# Neutron spin echo measures the intermediate scattering function

**The statement.** A polarised neutron beam crosses a magnetic field, scatters, and crosses a second field that undoes the precession. For equal field integrals $J$ in the two arms and spin-independent scattering, the final polarisation is

$$P=\frac{\operatorname{Re}I(\mathbf Q,t_F)}{I(\mathbf Q,0)},\qquad t_F=\frac{\gamma m^2\lambda^3J}{2\pi h^2},\tag{1}$$

where $I$ is the intermediate scattering function and $t_F$ is the Fourier time.

**On the symbols.** The neutron has mass $m$, speed $v$, energy $E=mv^2/2$ and wavelength $\lambda=h/mv$. Its moment is $-\gamma\hbar\boldsymbol\sigma/2$ with $\gamma>0$, so its energy in a field $B$ along $z$ is $\hbar\gamma B\sigma_z/2$. The field integral is $J=\int B\,ds$ along the path. The beam enters polarised along $x$, and $P=\langle\sigma_x\rangle$ is taken over all neutrons scattered into one direction. Primes mark the scattered neutron, with $\mathbf Q=\mathbf k-\mathbf k'$ and $\hbar\omega=E-E'$.

**On “undoes”.** We take the first field along $+z$, the second along $-z$, and none at the sample. A second field along $+z$, preceded by a $\pi$ rotation about $x$, gives the same $P$, because $\sigma_x\sigma_z\sigma_x=-\sigma_z$ and the rotation leaves $\sigma_x$ unchanged.

**On what is correlated.** Nucleus $j$, at $\mathbf r_j$ with spin $\mathbf s_j$, has the scattering length $b_j+c_j\,\boldsymbol\sigma\cdot\mathbf s_j$, with $b_j$ and $c_j$ real. The sample acts on the neutron through $\rho+\boldsymbol\sigma\cdot\mathbf A$, where

$$\rho=\sum_jb_je^{i\mathbf Q\cdot\mathbf r_j},\qquad \mathbf A=\sum_jc_j\mathbf s_je^{i\mathbf Q\cdot\mathbf r_j}.$$

The sample is stationary, with energy eigenstates $|i\rangle$ occupied with probabilities $p_i$. Its nuclear spins are unpolarised, constant in time, and independent of one another and of the positions. Then $\langle s_j^\alpha s_l^\beta\rangle=\delta_{jl}\delta_{\alpha\beta}\,s_j(s_j+1)/3$, the cross correlations of $\rho$ and $\mathbf A$ vanish, and two functions remain:

$$\langle\rho^\dagger(0)\rho(t)\rangle=I(\mathbf Q,t),\qquad \langle A_\alpha^\dagger(0)A_\beta(t)\rangle=\tfrac13\delta_{\alpha\beta}I_s(\mathbf Q,t).\tag{2}$$

The first equation defines $I$, which includes any isotopic disorder in the $b_j$. The spin-incoherent function is

$$I_s=\sum_jc_j^2s_j(s_j+1)\left\langle e^{-i\mathbf Q\cdot\mathbf r_j(0)}e^{i\mathbf Q\cdot\mathbf r_j(t)}\right\rangle.$$

## Route A: a precessing spin, averaged over the spectrum

**Where the angle comes from.** Let the neutron follow a classical path at constant speed in each arm. Its polarisation obeys $d\langle\boldsymbol\sigma\rangle/dt=\gamma\mathbf B\times\langle\boldsymbol\sigma\rangle$ and turns about $z$ by $\gamma B\,ds/v$ over a step $ds$. For arms with integrals $J_1$ and $J_2$, the net angle is

$$\varphi=\frac{\gamma J_1}{v}-\frac{\gamma J_2}{v'}.\tag{3}$$

Spin-independent scattering leaves the polarisation untouched, so this neutron contributes $\cos\varphi$ to $P$.

**What “first order” refers to.** Put $J_1=J_2=J$, $\varphi_0=\gamma J/v$ and $\epsilon=\hbar\omega/E$. Since $v'=v\sqrt{1-\epsilon}$,

$$\varphi=\varphi_0\left[1-(1-\epsilon)^{-1/2}\right]=-\varphi_0\left(\frac{\epsilon}{2}+\frac{3\epsilon^2}{8}+\dots\right).$$

The coefficient of $-\omega$ is a time,

$$t_F=\frac{\hbar\varphi_0}{2E}=\frac{\hbar\gamma J}{mv^3},$$

which takes the form in (1) on inserting $v=h/m\lambda$. With $\epsilon=2\omega t_F/\varphi_0$, the series becomes

$$\varphi=-\omega t_F-\frac{3(\omega t_F)^2}{2\varphi_0}-\dots\tag{4}$$

The sign is negative because a neutron that loses energy spends longer in the reversed field. Keeping the first term requires $|\epsilon|\ll1$ and $(\omega t_F)^2\ll\varphi_0$. For large $\varphi_0$, the angle $\omega t_F$ itself may therefore span many turns.

**Why the average is a correlation function.** By the golden rule, the cross-section per unit solid angle and unit $\omega$ is $(k'/k)S(\mathbf Q,\omega)$, with

$$S=\sum_{i,n}p_i\,|\langle n|\rho|i\rangle|^2\,\delta(\omega-\omega_{ni}),$$

where $\hbar\omega_{ni}$ is the energy gained by the sample. Inserting the states $|n\rangle$ into (2) gives $I(\mathbf Q,t)=\int S\,e^{i\omega t}d\omega$. Different energy transfers leave the sample in orthogonal states, so their contributions add as probabilities. Set $k'/k=1$ and hold $\mathbf Q$ at its elastic value. Then

$$P=\frac{\int S\cos(\omega t_F)\,d\omega}{\int S\,d\omega}=\frac{\operatorname{Re}I(\mathbf Q,t_F)}{I(\mathbf Q,0)},$$

which is (1).

**Why the real part.** The same average of $\sin\varphi$ gives $\langle\sigma_y\rangle=-\operatorname{Im}I(\mathbf Q,t_F)/I(\mathbf Q,0)$. If $S$ is even in $\omega$, this component vanishes and $P=I(\mathbf Q,t_F)/I(\mathbf Q,0)$.

**Where $-1/3$ comes from.** A neutron reaches the sample with some polarisation vector $\mathbf p$, that is, with the spin density matrix $W=(1+\mathbf p\cdot\boldsymbol\sigma)/2$. By (2), spin-incoherent scattering acts through the three Pauli matrices with equal weights and no cross terms. The product $\sigma_\alpha\sigma_\beta\sigma_\alpha$ equals $\sigma_\beta$ for one value of $\alpha$ and $-\sigma_\beta$ for the other two, so

$$W\to\frac13\sum_\alpha\sigma_\alpha W\sigma_\alpha=\frac12\left(1-\frac13\,\mathbf p\cdot\boldsymbol\sigma\right).$$

The vector $\mathbf p$ is multiplied by $-1/3$ whatever angle it has reached, and the neutron contributes $-\tfrac13\cos\varphi$. Weighting the two kinds of scattering by their spectra gives

$$P=\frac{\operatorname{Re}\left[I(\mathbf Q,t_F)-\tfrac13I_s(\mathbf Q,t_F)\right]}{I(\mathbf Q,0)+I_s(\mathbf Q,0)}.\tag{5}$$

## Route B: two delayed waves, interfering in time

**Why a field is a delay line.** Now treat the neutron's motion as a wave. The state polarised along $x$ is an equal superposition of the states $\sigma_z=\pm1$, which see the potentials $\pm\hbar\gamma B/2$ in the first arm. A static field conserves the total energy, so the local wavenumbers are

$$k_\pm=\sqrt{k^2\mp m\gamma B/\hbar}\simeq k\mp\frac{\gamma B}{2v}.$$

In the WKB approximation the two waves acquire the extra phases $\theta_\pm=\mp\gamma J/2v$.

Without the field, let a packet arrive at the sample as $f(t)e^{-iEt/\hbar}$, with $\int|f|^2dt=1$. A phase linear in energy shifts an envelope in time by $\hbar\,d\theta/dE$. Since $dv/dE=1/mv$,

$$\hbar\frac{d\theta_\pm}{dE}=\pm\frac{\tau}{2},\qquad \tau=\frac{\hbar\gamma J}{mv^3}=\frac{\gamma m^2\lambda^3J}{2\pi h^2}.$$

The two envelopes at the sample are thus $g_\pm(t)=e^{i\theta_\pm}f(t\mp\tau/2)$. Their delay $\tau$ is the $t_F$ of (1): the two spin states meet the sample at times $t_F$ apart.

**What the sample writes on a wave.** Begin with spin-independent scattering. First-order time-dependent perturbation theory with the Fermi contact potential gives, for an outgoing energy $E-\hbar\omega$, an amplitude proportional to

$$\int dt'\,e^{-i\omega t'}g_\pm(t')\,\rho(t')|i\rangle .$$

This is a vector in the state space of the sample, and $\rho(t')$ evolves with the sample's own Hamiltonian. The outgoing wave is the sum of these amplitudes times $e^{-iEt/\hbar}e^{i\omega t}$. With $\mathbf Q$ and the prefactors held fixed across the band, the sum over $\omega$ is a Fourier inversion, and the outgoing envelope is proportional to

$$g_\pm(t)\,\rho(t)|i\rangle .$$

Further free flight multiplies each energy component by a phase common to both spin states. By Parseval's theorem it drops out of the time-integrated products below.

**What the second arm restores.** The reversed field applies the phase $-\theta_\pm$ and replaces $t$ by $t\pm\tau/2$ in the whole outgoing envelope, including the argument of $\rho$. Up to a common factor, the two components at the analyser are

$$|\chi_\pm(t)\rangle=f(t)\,\rho(t\pm\tau/2)|i\rangle .\tag{6}$$

The phases have cancelled and the envelopes coincide again. The components differ in the time at which each has sampled $\rho$.

**What the analyser reads.** The operator $\sigma_x$ exchanges the two components, so

$$P=\frac{\sum_ip_i\int dt\;2\operatorname{Re}\langle\chi_-|\chi_+\rangle}{\sum_ip_i\int dt\,\left(\langle\chi_+|\chi_+\rangle+\langle\chi_-|\chi_-\rangle\right)}.$$

By stationarity, $\langle\rho^\dagger(t-\tau/2)\rho(t+\tau/2)\rangle=I(\mathbf Q,\tau)$ for every $t$, and each term of the denominator gives $I(\mathbf Q,0)$. The remaining integral is $\int|f|^2dt=1$, and (1) follows. The shape of $f$ has dropped out, so the two packets need not overlap at the sample.

**Where $-1/3$ comes from this time.** In the $\sigma_z$ basis the full scattering operator is

$$\rho+\boldsymbol\sigma\cdot\mathbf A=\begin{pmatrix}\rho+A_z&A_x-iA_y\\A_x+iA_y&\rho-A_z\end{pmatrix}.$$

Without a spin flip, (6) holds with $\rho\pm A_z$ in place of $\rho$. By (2), the interference term is

$$\left\langle(\rho-A_z)^\dagger(0)\,(\rho+A_z)(\tau)\right\rangle=I(\mathbf Q,\tau)-\tfrac13I_s(\mathbf Q,\tau).$$

The two flipped waves do not interfere with each other, because $\langle(A_x+iA_y)^\dagger(A_x-iA_y)\rangle=\tfrac13I_s-\tfrac13I_s=0$. Their cross terms with the unflipped waves vanish by (2) as well. Each component carries the unflipped intensity $I+\tfrac13I_s$ and the flipped intensity $\tfrac23I_s$, both at zero time. These add to $I+I_s$, and (5) follows. The third is the share of $A_z$ in $I_s$, and the minus sign arises because the two spin states see $A_z$ with opposite signs.

## What each route assumes

**Both routes.** Scattering is single, nuclear and described by the first Born approximation, with the sample properties that led to (2). The fields are static and every path has the same $J$. The polariser and analyser are ideal, and detection is independent of energy. The spectrum is confined to $|\hbar\omega|\ll E$. At a fixed direction, an energy transfer changes $\mathbf Q$ by $|k-k'|\simeq|\omega|/v$, and the scattering functions are taken as constant over that change.

**Route A.** Both spin states share one classical trajectory, so the field turns the spin without changing the speed. The sample enters through transition probabilities, and the phase is linearised in the energy transfer under the condition $(\omega t_F)^2\ll\varphi_0$. No packet shape is needed.

**Route B.** The field varies slowly over a wavelength, so reflection is dropped, and $\zeta=\hbar\gamma B/2E\ll1$. The envelope is uniform over a correlated region of the sample, and separate regions add in intensity. The phases $\theta_\pm$ are linearised over every energy offset $\Delta E$ in the incoming and outgoing packets. Their quadratic term has the magnitude $\tfrac{3}{16}\varphi_0(\Delta E/E)^2$, which must be much less than one. A broad beam is treated as an incoherent mixture of such narrow packets.

**Where the premises meet.** For $\Delta E=\hbar\omega$, the band condition of route B becomes $(\omega t_F)^2\ll\varphi_0$, that of route A. Route B also gives

$$k_--k_+=k\left(\sqrt{1+\zeta}-\sqrt{1-\zeta}\right)=\frac{\gamma B}{v}\left(1+\frac{\zeta^2}{8}+\dots\right).$$

The Larmor angle per unit length used in route A is the leading term, with a relative correction $\zeta^2/8$.

## The wavelength spread

**What the echo removes.** Let the detected neutrons have a Gaussian wavelength distribution with mean $\lambda_0$ and standard deviation $\delta\lambda_0$, where the relative width $\delta\ll1$. For elastic scattering, (3) gives $\varphi=\kappa\lambda$ with $\kappa=\gamma m(J_1-J_2)/h$, so

$$\overline{\cos\varphi}=\cos(\kappa\lambda_0)\,e^{-(\kappa\lambda_0\delta)^2/2}.$$

At $J_1=J_2$ this equals one for any width. The envelope falls to $e^{-1/2}$ at $|J_1-J_2|/J=1/(\varphi_0\delta)$, with $\varphi_0$ taken at $\lambda_0$.

**What it leaves.** At a fixed scattering angle $Q\propto1/\lambda$ and $t_F\propto\lambda^3$, so the measured polarisation is an average of (5) over both variables. In an expansion about $\lambda_0$ the linear term averages to zero, and the spread enters at order $\delta^2$.

For free diffusion, each component of the displacement is Gaussian with variance $2D|t|$, which gives $I(Q,t)/I(Q,0)=e^{-DQ^2|t|}$. The exponent $DQ^2t_F$ is then proportional to $\lambda$. With $X$ its value at $\lambda_0$, and with $I_s=0$,

$$\overline P=\exp\left(-X+\tfrac12X^2\delta^2\right).\tag{7}$$

## A model silica colloid in D₂O

**The instrument.** Take $J$ = 0.27 T m and $\lambda_0$ = 10 Å, and give the neutron moment the assumed magnitude $|\mu|$ = 1.91 nuclear magnetons, with $\gamma=2|\mu|/\hbar$. Then $v$ = 396 m/s, $E$ = 0.818 meV, $\varphi_0$ = 1.25 × 10⁵ rad and $t_F$ = 50.2 ns. The two packets of route B are separated by $vt_F$ = 1.99 × 10⁻⁵ m. A uniform field over an assumed length of 2 m has $\zeta$ = 9.9 × 10⁻⁶.

**The sample.** The model consists of rigid, uniform, independently diffusing spheres of assumed radius $R$ = 5 nm, in a liquid of assumed viscosity $\eta$ = 0.001 Pa s at $T$ = 300 K. The spheres are taken to supply all of $I$. The Stokes–Einstein law for a no-slip surface gives $D=k_BT/6\pi\eta R$ = 0.0439 nm²/ns. At $Q$ = 0.5 nm⁻¹, the model has $X$ = 0.552 and $P=e^{-X}$ = 0.5758. A relative width $\delta$ = 0.08 changes this to 0.5764 by (7). For that width, the envelope of the elastic echo falls to $e^{-1/2}$ at a relative mismatch of the arms of 1.0 × 10⁻⁴.

**The linearisation, checked.** The model's spectrum is a Lorentzian of half-width $DQ^2$. The window $|\omega|t_F\le$ 62.8 holds all but 0.56 percent of its weight, and the quadratic term of (4) reaches 0.047 rad at the edge. Integrating the normalised spectrum times $\cos\varphi$ over this window, with the unexpanded angle (3), gives 0.5758, to be compared with $e^{-X}$ above.

**The solvent's share.** Add spin-incoherent scattering from the liquid, with an assumed ratio $r=I_s(Q,0)/I(Q,0)$ = 0.05 and an assumed diffusion coefficient $D_s$ = 2 nm²/ns. At the single wavelength $\lambda_0$, (5) gives

$$\frac{P(t_F)}{P(0)}=\frac{e^{-X}-\tfrac r3\,e^{-D_sQ^2t_F}}{1-r/3}.$$

Here $D_sQ^2t_F$ = 25.1, and the ratio is 0.5856. It exceeds $e^{-X}$ because the solvent's negative term has decayed from the numerator while it still reduces the denominator.

The solvent lifts the ratio above the pure exponential of the spheres on the time scale $1/(D_sQ^2)$ = 2.0 ns, and for $r>3D/D_s$ = 0.066 the curve even rises above one before it decays. The plot shows $P(t_F)/P(0)$ against the Fourier time, varied through $J$ at fixed $\lambda_0$ and $Q$ = 0.5 nm⁻¹, for the spheres alone, for $r$ = 0.05, and for the larger assumed ratios 0.25 and 0.5. At the marked $t_F$ = 50.2 ns, the solvent's effect has reduced to the constant factor $1/(1-r/3)$.

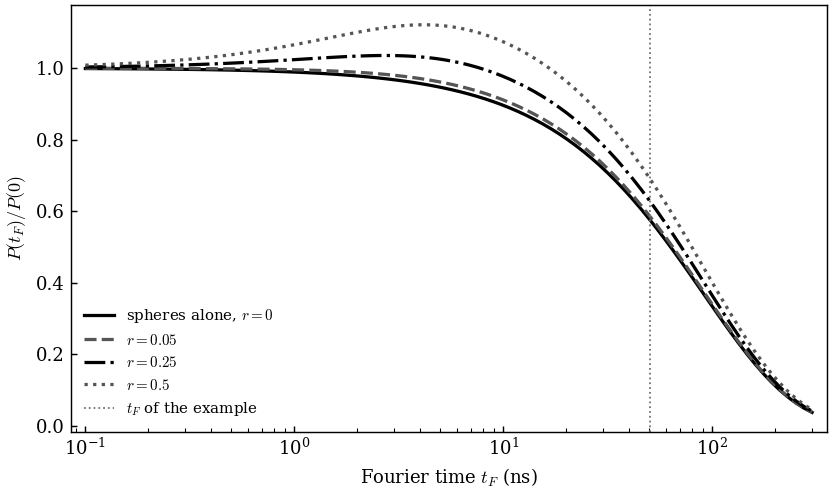

